\section*{Ramped-voltage breakdown from a power-law lifetime}

\subsection*{1. Statement and conventions}

Object: a magnetic tunnel junction with a thin oxide barrier. $V\ge 0$ is the voltage across the junction itself, of one polarity. Breakdown is the first irreversible conducting path through the barrier.

A positive variable $x$ has a Weibull distribution with slope $s$ and scale $x_{63}$ if
\begin{equation}
F(x)=1-\exp\left[-\left(\frac{x}{x_{63}}\right)^{s}\right].
\label{weib}
\end{equation}
At $x=x_{63}$ the failed fraction is $1-e^{-1}$, or 63.2\%. Equivalently,
\begin{equation}
\ln[-\ln(1-F)]=s\,\ln x-s\,\ln x_{63},
\label{plot}
\end{equation}
a straight line in $\ln x$ with gradient $s$.

Constant-voltage law: the time to breakdown is Weibull with slope $\beta>0$, the same at each voltage, and scale
\begin{equation}
t_{63}(V)=C\,V^{-n},\qquad n>0,\quad C>0 .
\label{life}
\end{equation}
$C$ has the unit of time times voltage$^{\,n}$. With a reference voltage $V_s$ and $t_s=t_{63}(V_s)$, it is $C=t_sV_s^{\,n}$.

Ramp: $V(t)=rt$, with $r>0$ constant, starting from zero on an unstressed junction.

\textbf{Result.} The breakdown voltage $V_b$ is Weibull distributed, with
\begin{equation}
s=\beta(n+1),\qquad V_{63}=\left[(n+1)\,r\,C\right]^{1/(n+1)} .
\label{result}
\end{equation}
Unit check: $rC$ has the unit of voltage$^{\,n+1}$, so $V_{63}$ is a voltage.

Route A works with whole junctions and a damage rule. Route B works with defect sites inside the barrier and derives the statistics from their kinetics.

\subsection*{2. Route A: linear damage and a random capacity}

\textbf{Premise.} Damage $D$ starts at zero and grows at a rate set by the present voltage:
\begin{equation}
\frac{dD}{dt}=\frac{1}{t_{63}(V(t))}=\frac{V(t)^n}{C}.
\label{damage}
\end{equation}
Each junction has a fixed capacity $\Theta$ and breaks when $D=\Theta$. The capacity varies from junction to junction but does not depend on the voltage history.

\textbf{Step 1: find the law of $\Theta$.} At constant voltage, $D=t/t_{63}(V)$. Breakdown by time $t$ is therefore the event $\Theta\le t/t_{63}(V)$. The constant-voltage law gives its probability. Setting $\theta=t/t_{63}(V)$,
\begin{equation}
P(\Theta\le\theta)=1-\exp(-\theta^{\beta}).
\label{capacity}
\end{equation}
The voltage has dropped out, as the premise on $\Theta$ requires.

\textbf{Step 2: damage on the ramp.} With $dt=dv/r$,
\begin{equation}
D(V)=\int_0^{V}\frac{v^n}{C}\,\frac{dv}{r}
=\frac{V^{n+1}}{(n+1)\,r\,C}.
\label{rampdamage}
\end{equation}

\textbf{Step 3: change variable.} $D(V)$ increases strictly with $V$, so $V_b\le V$ is the same event as $\Theta\le D(V)$. From (\ref{capacity}) and (\ref{rampdamage}),
\begin{equation}
F(V)=1-\exp\left\{-\left[\frac{V^{n+1}}{(n+1)\,r\,C}\right]^{\beta}\right\}.
\label{Aresult}
\end{equation}
The exponent of $V$ is $\beta(n+1)$. The bracket equals 1 at $V^{n+1}=(n+1)rC$. Comparison with (\ref{weib}) gives (\ref{result}). $\square$

\textbf{Reading for one junction.} Solving $D(V_b)=\Theta$ gives
\begin{equation}
V_b=V_{63}\,\Theta^{1/(n+1)} .
\end{equation}
The spread of $\ln V_b$ is the spread of $\ln\Theta$ divided by $n+1$. This is the origin of the factor $n+1$ in the slope.

\subsection*{3. Route B: defect kinetics and the weakest column}

\textbf{Model.} The barrier consists of $N$ independent columns. Each column has $m$ independent sites, all intact at $t=0$. An intact site turns irreversibly into a defect at the rate
\begin{equation}
k(t)=K\,\kappa_N\,V(t)^n .
\label{rate}
\end{equation}
$K>0$ is a dimensionless number, drawn independently for each site and then frozen. A column conducts when all its $m$ sites are defects. The first conducting column breaks the junction.

Choose an integer $m\ge\beta$ and put $\alpha=\beta/m$, so that $0<\alpha\le 1$. The law of $K$ is fixed by its Laplace transform,
\begin{equation}
\langle e^{-uK}\rangle=e^{-u^{\alpha}},\qquad u\ge 0 .
\label{stable}
\end{equation}
For $\alpha=1$ this means $K=1$. For $0<\alpha<1$ the function $e^{-u^\alpha}$ is completely monotone and equals 1 at $u=0$, so Bernstein's theorem supplies the probability law. For $\alpha=1/2$ its density is
\begin{equation}
f(K)=\frac{1}{2\sqrt{\pi}}\,K^{-3/2}\,e^{-K^{-1}/4} .
\label{levy}
\end{equation}

\textbf{Step 1: one site.} For given $K$, the probability $q$ that the site is intact obeys $dq/dt=-k(t)\,q$ with $q(0)=1$. Hence
\begin{equation}
q=\exp\left[-K\kappa_N X(t)\right],\qquad
X(t)=\int_0^t V(t')^n\,dt' .
\label{site}
\end{equation}
Averaging over $K$ with (\ref{stable}) gives the probability that a site is a defect:
\begin{equation}
p_N=1-\exp\left[-(\kappa_N X)^{\alpha}\right].
\label{pN}
\end{equation}

\textbf{Step 2: one column, then all columns.} A column conducts with probability $p_N^{\,m}$. The junction survives if no column conducts:
\begin{equation}
S_N=\left(1-p_N^{\,m}\right)^N .
\label{SN}
\end{equation}

\textbf{Step 3: many columns.} Set the rate constant to
\begin{equation}
\kappa_N=\frac{N^{-1/\beta}}{C},
\label{kappa}
\end{equation}
so that the junction lifetime stays finite as $N$ grows. With $y=(X/C)^\alpha$ and $\alpha/\beta=1/m$,
\begin{equation}
(\kappa_NX)^{\alpha}=N^{-1/m}\,y,\qquad
N p_N^{\,m}=\left[\frac{1-\exp(-N^{-1/m}y)}{N^{-1/m}}\right]^m
\longrightarrow y^m .
\label{limit}
\end{equation}
For $0\le z\le 1/2$, $-z-z^2\le\ln(1-z)\le -z$. Take $z=p_N^{\,m}$. Since $Nz\to y^m$ and $Nz^2\to 0$, it follows that $N\ln(1-z)\to -y^m$. With $y^m=(X/C)^{\beta}$,
\begin{equation}
S=\exp\left[-\left(\frac{X}{C}\right)^{\beta}\right].
\label{Bsurvival}
\end{equation}

\textbf{Step 4: constant voltage.} Here $X=V^nt$, so
\begin{equation}
S=\exp\left[-\left(\frac{t}{C V^{-n}}\right)^{\beta}\right].
\end{equation}
The model reproduces the given law: slope $\beta$ and $t_{63}=CV^{-n}$. The constant $C$ in (\ref{kappa}) is thus the $C$ of (\ref{life}).

\textbf{Step 5: ramp.} Put $V(t')=rt'$ in (\ref{site}) and end at $t=V/r$:
\begin{equation}
X=\int_0^{V/r}(rt')^n\,dt'=\frac{V^{n+1}}{(n+1)\,r}.
\label{Xramp}
\end{equation}
Then (\ref{Bsurvival}) gives
\begin{equation}
1-F(V)=\exp\left\{-\left[\frac{V^{n+1}}{(n+1)\,r\,C}\right]^{\beta}\right\},
\end{equation}
a Weibull law with the slope and scale of (\ref{result}). $\square$

\textbf{Finite number of columns.} Let $\varepsilon=N^{-1/m}$ and $m\ge 2$. Expansion of (\ref{limit}) gives
\begin{equation}
-\ln S_N=y^m\left[1-\frac{m}{2}\,\varepsilon\,y+O(\varepsilon^2)\right].
\label{finite}
\end{equation}
The term of order $N z^2$ is of order $1/N$ and is contained in $O(\varepsilon^2)$. For $m=$ 3, $\alpha=$ 0.5 and an assumed $N$ of 10⁵, the failed fraction at $X=C$ is 62.0\%, against 63.2\% in the limit.

\subsection*{4. What each route assumes}

\textbf{Both routes.}
\begin{itemize}
\item The power $V^n$ governs damage from zero up to the breakdown voltage.
\item $C$ and $n$ stay constant along the ramp. The dissipated power per area, $V^2/(RA)$ for an ohmic junction with resistance-area product $RA$, rises on the ramp; the premise is that $C$ does not follow it.
\item Damage does not recover.
\item The ramp starts at zero. From a start at $V_0>0$, the numerator $V^{n+1}$ becomes $V^{n+1}-V_0^{n+1}$. The local gradient in (\ref{plot}) is then
\begin{equation}
\frac{d\ln[-\ln(1-F)]}{d\ln V}
=\beta(n+1)\,\frac{V^{n+1}}{V^{n+1}-V_0^{n+1}},
\end{equation}
which depends on $V$, so the distribution is not Weibull.
\end{itemize}

\textbf{Route A.}
\begin{itemize}
\item Damage adds linearly, in units of the constant-voltage lifetime.
\item One number $\Theta$ describes a junction, and its law is independent of the stress history.
\item The Weibull form and the value of $\beta$ are inputs. No microscopic picture is used.
\end{itemize}

\textbf{Route B.}
\begin{itemize}
\item Sites convert independently, by first-order kinetics, and columns are independent.
\item The frozen factors $K$ obey (\ref{stable}).
\item All sites share the same voltage factor $V^n$.
\item The number of columns tends to infinity with the scaling (\ref{kappa}).
\item The Weibull form and the additive quantity $X$ are consequences, not inputs.
\end{itemize}

\textbf{Why the common voltage factor matters.} Take $m=2$ and $K=1$, but give the two sites of each column the rates $a_1V^{n_1}$ and $a_2V^{n_2}$. Let both $a_i$ scale as $N^{-1/2}$, with $a_1a_2=1/(NC^2)$, and define $n=(n_1+n_2)/2$. The limit of Step 3 becomes
\begin{equation}
-\ln S=\frac{X_1X_2}{C^2},\qquad X_i=\int_0^t V(t')^{n_i}\,dt' .
\end{equation}
At constant voltage this is $(V^nt/C)^2$: again a power-law lifetime $CV^{-n}$, with $\beta=2$. On the ramp,
\begin{equation}
-\ln S=\frac{V^{2(n+1)}}{(n_1+1)(n_2+1)\,r^2C^2} .
\end{equation}
The slope is still $\beta(n+1)$, but the scale is
\begin{equation}
V_{63}'=\left[\sqrt{(n_1+1)(n_2+1)}\;r\,C\right]^{1/(n+1)}\le V_{63},
\end{equation}
by the inequality of arithmetic and geometric means, with equality for $n_1=n_2$. For assumed exponents 20 and 60, the ratio $V_{63}'/V_{63}$ is 0.9967. Constant-voltage data alone therefore do not fix the ramp scale; the damage premise is needed as well.

\subsection*{5. A low resistance-area model junction}

Take $RA=$ 5 $\Omega\,\mu\mathrm{m}^2$ and a circular junction of diameter 100 nm, treated as ohmic. The assumed lifetime parameters are $n=$ 40, $\beta=$ 1.5 and $t_s=$ 0.01 s at $V_s=$ 1 V. All numbers below belong to this model.

\textbf{Ramp.} At $r=$ 1 V/s across the junction, (\ref{result}) gives a slope of 61.5 and $V_{63}=$ 0.978 V. The current density at that voltage, $V_{63}/(RA)$, is 1.96 × 10⁷ A/cm$^2$. The voltage at which a fraction $F$ has failed is
\begin{equation}
V_F=V_{63}\left[-\ln(1-F)\right]^{1/[\beta(n+1)]} .
\end{equation}
For $F=$ 10⁻⁶ it is 0.782 V.

\textbf{Equivalent stress time.} From (\ref{life}) and (\ref{result}),
\begin{equation}
t_{63}(V_{63})=\frac{V_{63}}{(n+1)\,r} .
\end{equation}
A ramp to $V_{63}$ does the damage of a constant stress at $V_{63}$ lasting the ramp time divided by $n+1$. Here that is 23.9 ms.

\textbf{Parameters from two ramps.} Let $V_{63,1}$ and $V_{63,2}$ belong to the rates $r_1$ and $r_2$. Then
\begin{equation}
n+1=\frac{\ln(r_2/r_1)}{\ln(V_{63,2}/V_{63,1})},\qquad
\beta=\frac{s}{n+1},\qquad
C=\frac{V_{63,1}^{\,n+1}}{(n+1)\,r_1} .
\end{equation}
Raising the rate from 1 to 10 V/s moves $V_{63}$ to 1.04 V.

The failed fraction $F$ is plotted on a logarithmic scale against the junction voltage $V$ for these two ramp rates, with $n=$ 40, $\beta=$ 1.5 and $t_s=$ 0.01 s at $V_s=$ 1 V held fixed. The faster ramp moves the whole curve to higher voltage, by the same factor of 1.06 at every $F$. On the slower ramp, $F$ climbs from 10⁻⁶ to $1-e^{-1}$ between 0.782 and 0.978 V.

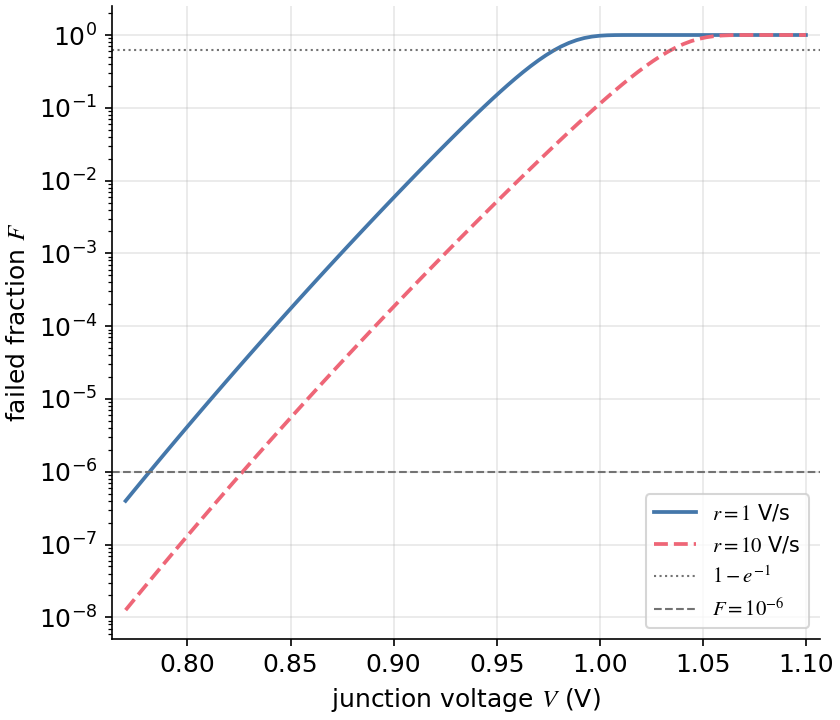

\textbf{Write endurance.} Apply $M$ rectangular pulses of one polarity, voltage $V_w$ and length $t_p$, with zero voltage between them. Then $X=Mt_pV_w^{\,n}$, and
\begin{equation}
F=1-\exp\left[-\left(\frac{M t_p}{t_{63}(V_w)}\right)^{\beta}\right],\qquad
t_{63}(V_w)=\frac{V_{63}}{(n+1)\,r}\left(\frac{V_{63}}{V_w}\right)^{n}.
\end{equation}
For $V_w=$ 0.5 V, $t_p=$ 10 ns and $M=$ 10¹², the lifetime scale is 1.10 × 10¹⁰ s and the failed fraction is 8.7 × 10⁻¹⁰.

\textbf{Series resistance.} A lead resistance $R_s$ carries the same current as the junction, whose resistance is $RA/A$ for area $A$. The applied voltage is $(1+\rho)V$, with
\begin{equation}
\rho=\frac{R_s\,A}{RA} .
\end{equation}
Here the numerator is the product of $R_s$ and $A$, and the denominator is the resistance-area product. A lower resistance-area product raises $\rho$. An applied ramp of rate $r_a$ gives $r=r_a/(1+\rho)$ at the junction, so the applied voltage at breakdown has the scale
\begin{equation}
V_{63}^{\mathrm{app}}=(1+\rho)V_{63}
=(1+\rho)^{n/(n+1)}\left[(n+1)\,r_a\,C\right]^{1/(n+1)} .
\end{equation}
The slope is unchanged, since $1+\rho$ is a constant factor. For an assumed $R_s$ of 50 $\Omega$, $\rho=$ 0.0785 and $V_{63}^{\mathrm{app}}=$ 1.06 V at the junction ramp rate of 1 V/s.

\textbf{Area.} Regard a junction of area $\lambda A$, with integer $\lambda$, as $\lambda$ independent copies at the same voltage. The survival probability becomes $S^\lambda$, hence
\begin{equation}
V_{63}(\lambda A)=\lambda^{-1/[\beta(n+1)]}\,V_{63}(A).
\end{equation}
For $\lambda=$ 4, at the same junction ramp rate, $V_{63}$ falls to 0.957 V. But $\rho$ is $\lambda$ times as large, and the applied scale rises to 1.26 V. Breakdown voltages of junctions of different area must therefore be converted to junction voltage before the area law is applied.